## Vacancy pile-up at the blocked end of a bamboo line

### Problem

In a bamboo line each grain spans the full width, so no grain boundary runs along the line. Consider a model bamboo aluminium line of length $L$ with both ends blocked to vacancies. The coordinate $x$ starts at the end where the electrons enter and points into the line. The current pushes each vacancy towards $x=0$ with a force of magnitude $F=Z e\rho j$, where $Z>0$ is the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j$ the magnitude of the current density.

Sinks and sources are spread uniformly along the line. They return the vacancy concentration $c$ to its equilibrium value $c_0$ at the rate $(c-c_0)/\tau$ per unit volume. Few sinks are represented by a long $\tau$. Temperature, $c_0$, $\tau$ and the vacancy diffusivity $D_v$ are uniform, the vacancies are dilute, and forces from stress gradients are left out.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 500 K | given |
| Current density $j$ | 10¹⁰ A/m² | given |
| Line length $L$ | 200 μm | given |
| Vacancy diffusivity $D_v$ | 10 μm²/s | assumed |
| Effective charge number $Z$ | 5 | assumed |
| Resistivity $\rho$ | 5 × 10⁻⁸ Ω m | assumed |
| Relaxation time $\tau$, bamboo line | 40 s | assumed |
| Relaxation time $\tau$, sink-rich line | 0.1 s | assumed |

The sink-rich line is a second model line that differs from the first in $\tau$ alone. All results below belong to these models.

(a) Find the steady relative excess $(c-c_0)/c_0$ at $x=0$ and the thickness of the enriched layer, treating the line as a half-line.

(b) Compare the bamboo line with the sink-rich line, and both with the weak-drift formula.

(c) Which relaxation time makes the concentration at the blocked end equal to $2c_0$?

(d) By how much does the second blocked end, at $x=L$, change the answer to (a)?

### Solution

**Drift speed.** For dilute vacancies the Nernst–Einstein relation gives the mobility $D_v/(k_BT)$, so

$$u=\frac{D_vF}{k_BT}=\frac{D_v Z e\rho j}{k_BT}.$$

The force is $F$ = 2.50 meV/μm and the thermal energy is $k_BT$ = 43.1 meV. Hence

$u$ = (10 μm²/s) × (2.50 meV/μm) / (43.1 meV) = 0.580 μm/s.

**Steady balance.** Count the vacancy flux $J$ as positive along $+x$. Since the drift points towards $-x$,

$$J=-D_v\frac{dc}{dx}-uc,\qquad \frac{dJ}{dx}=-\frac{c-c_0}{\tau}.$$

With the relative excess $\eta=(c-c_0)/c_0$, these equations combine to

$$D_v\frac{d^2\eta}{dx^2}+u\frac{d\eta}{dx}-\frac{\eta}{\tau}=0.$$

The trial function $\eta=\eta_0e^{-kx}$ requires $D_vk^2-uk-1/\tau=0$. The product of the two roots is $-1/(D_v\tau)$, so one is positive and one negative. On the half-line $\eta$ must vanish far from the end, which selects the positive root:

$$k=\frac{u+\sqrt{u^2+4D_v/\tau}}{2D_v}.$$

**Blocked end.** The condition $J(0)=0$ reads $D_vk\eta_0-u(1+\eta_0)=0$. Therefore $\eta_0=u/(D_vk-u)$, and inserting $k$ gives

$$\boxed{\;\eta_0=\frac{c(0)-c_0}{c_0}=\frac{2u}{\sqrt{u^2+4D_v/\tau}-u}\;}$$

The excess falls by a factor $e$ over the distance $1/k$, which is taken as the layer thickness.

The sinks confirm the result. Far from the end the flux towards it is $uc_0$, and the layer must remove all of it. Indeed, $k(D_vk-u)=1/\tau$ gives

$$\int_0^\infty\frac{c-c_0}{\tau}\,dx=\frac{c_0\eta_0}{k\tau}=uc_0.$$

**Scaled form.** Define the diffusion length $\lambda=\sqrt{D_v\tau}$ and the dimensionless drift $g=u\sqrt{\tau/D_v}$, together with

$$q_\pm=\frac{\sqrt{g^2+4}\pm g}{2},\qquad q_+q_-=1,\qquad q_+-q_-=g.$$

Then $k=q_+/\lambda$ and

$$\eta_0=\frac{g}{q_-}=gq_+=\frac{g\left(\sqrt{g^2+4}+g\right)}{2}.$$

**(a) Bamboo line.** The scales are

$\lambda$ = √(10 μm²/s × 40 s) = 20 μm,

$g$ = (0.580 μm/s) × √(40 s / (10 μm²/s)) = 1.16.

These give $\eta_0$ = 2.01, so the concentration at the blocked end is 3.01 times $c_0$. The layer thickness is $1/k=\lambda/q_+$ = 11.5 μm.

**(b) Influence of the sinks.** Expansion for small $g$ gives

$$\eta_0=g+\frac{g^2}{2}+\dots,\qquad \frac1k\to\lambda .$$

The leading term is the weak-drift formula $\eta_0\approx u\sqrt{\tau/D_v}$, with a layer of thickness $\sqrt{D_v\tau}$. For the two lines:

| Quantity | Bamboo line | Sink-rich line |
|---|---|---|
| $\tau$ (s) | 40 | 0.1 |
| $\lambda$ (μm) | 20 | 1 |
| Layer thickness $1/k$ (μm) | 11.5 | 0.971 |
| Weak-drift excess $g$ | 1.16 | 0.0580 |
| Full excess $\eta_0$ | 2.01 | 0.0597 |
| Shortfall of the weak-drift excess (%) | 42.4 | 2.86 |

The shortfall follows from $1-g/\eta_0=1-1/q_+$. It grows with $g$, and hence with $\tau$ at fixed $u$ and $D_v$. The long relaxation time of the bamboo line thus raises the pile-up and also makes the weak-drift formula less accurate.

**(c) Relaxation time for a doubled concentration.** From $\eta_0=u/(D_vk-u)$ one has $D_vk=u(1+\eta_0)/\eta_0$ and $D_vk-u=u/\eta_0$. The quadratic equation for $k$, multiplied by $D_v$, is $D_vk(D_vk-u)=D_v/\tau$. Substitution yields

$$\tau=\frac{D_v}{u^2}\,\frac{\eta_0^2}{1+\eta_0}.$$

A concentration of $2c_0$ means $\eta_0=1$, so

$\tau=D_v/(2u^2)$ = (10 μm²/s) / [2 × (0.580 μm/s)²] = 14.9 s.

The bamboo line has a longer relaxation time than this, in agreement with its excess above 1.

The full excess and the weak-drift formula nearly coincide at short relaxation times and separate as $\tau$ grows. Both are plotted against $\tau$ for the half-line, with $D_v$ = 10 μm²/s and $u$ = 0.580 μm/s held fixed. At $\tau$ = 14.9 s the full excess reaches 1, while the weak-drift value is still below it.

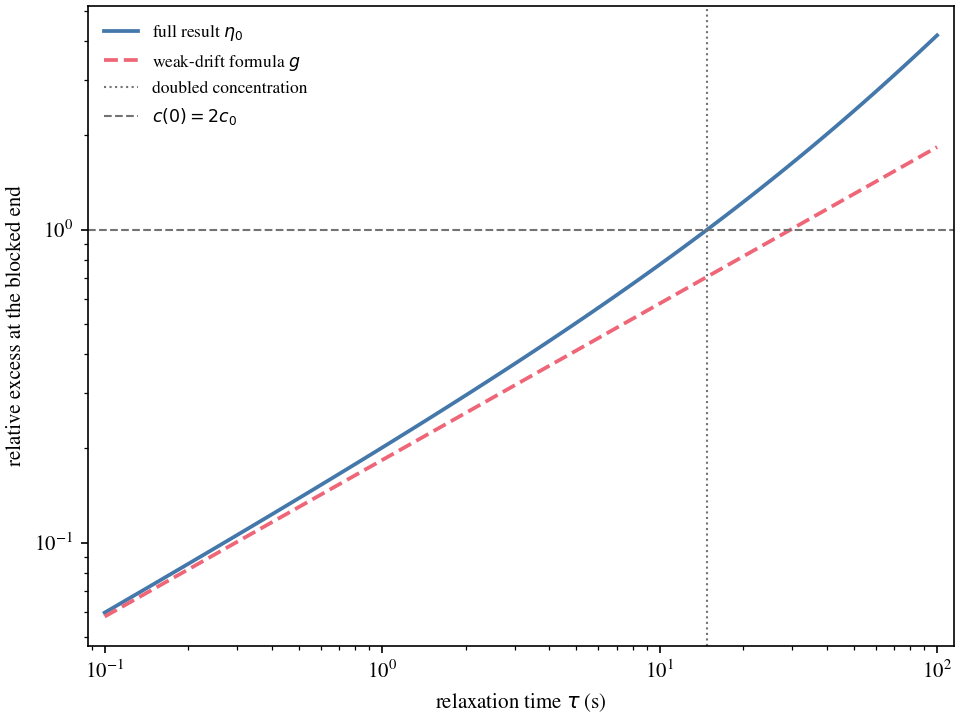

**(d) Second blocked end.** With $\xi=x/\lambda$ and $\ell=L/\lambda$, the balance and the two zero-flux conditions become

$$\eta''+g\eta'-\eta=0,\qquad \eta'+g(1+\eta)=0\ \text{ at }\ \xi=0,\ \ell,$$

where primes denote derivatives with respect to $\xi$. The general solution is $\eta=Ae^{-q_+\xi}+Be^{q_-\xi}$. Because $q_+-g=q_-$ and $q_-+g=q_+$, the end conditions are

$$q_-A-q_+B=g,\qquad q_-Ae^{-q_+\ell}-q_+Be^{q_-\ell}=g.$$

Solving for $A$ and $B$, and using $q_+q_-=1$, gives

$$\eta(0)=A+B=g\,\frac{q_+\left(e^{q_-\ell}-1\right)-q_-\left(1-e^{-q_+\ell}\right)}{e^{q_-\ell}-e^{-q_+\ell}}.$$

As $\ell\to\infty$ this returns $gq_+$, the half-line result. Here $\ell$ = (200 μm) / (20 μm) = 10, and the finite line has $\eta(0)$ = 2.007, compared with 2.015 for the half-line. The second end lowers the excess by 0.42 %, which is less than 1 %.

**Answers.** (a) The relative excess is 2.01 in a layer 11.5 μm thick. (b) The sink-rich line has a relative excess of 0.0597; the weak-drift formula falls short by 42.4 % for the bamboo line and 2.86 % for the sink-rich line. (c) The concentration doubles at $\tau$ = 14.9 s. (d) The second blocked end lowers the bamboo-line excess by 0.42 %.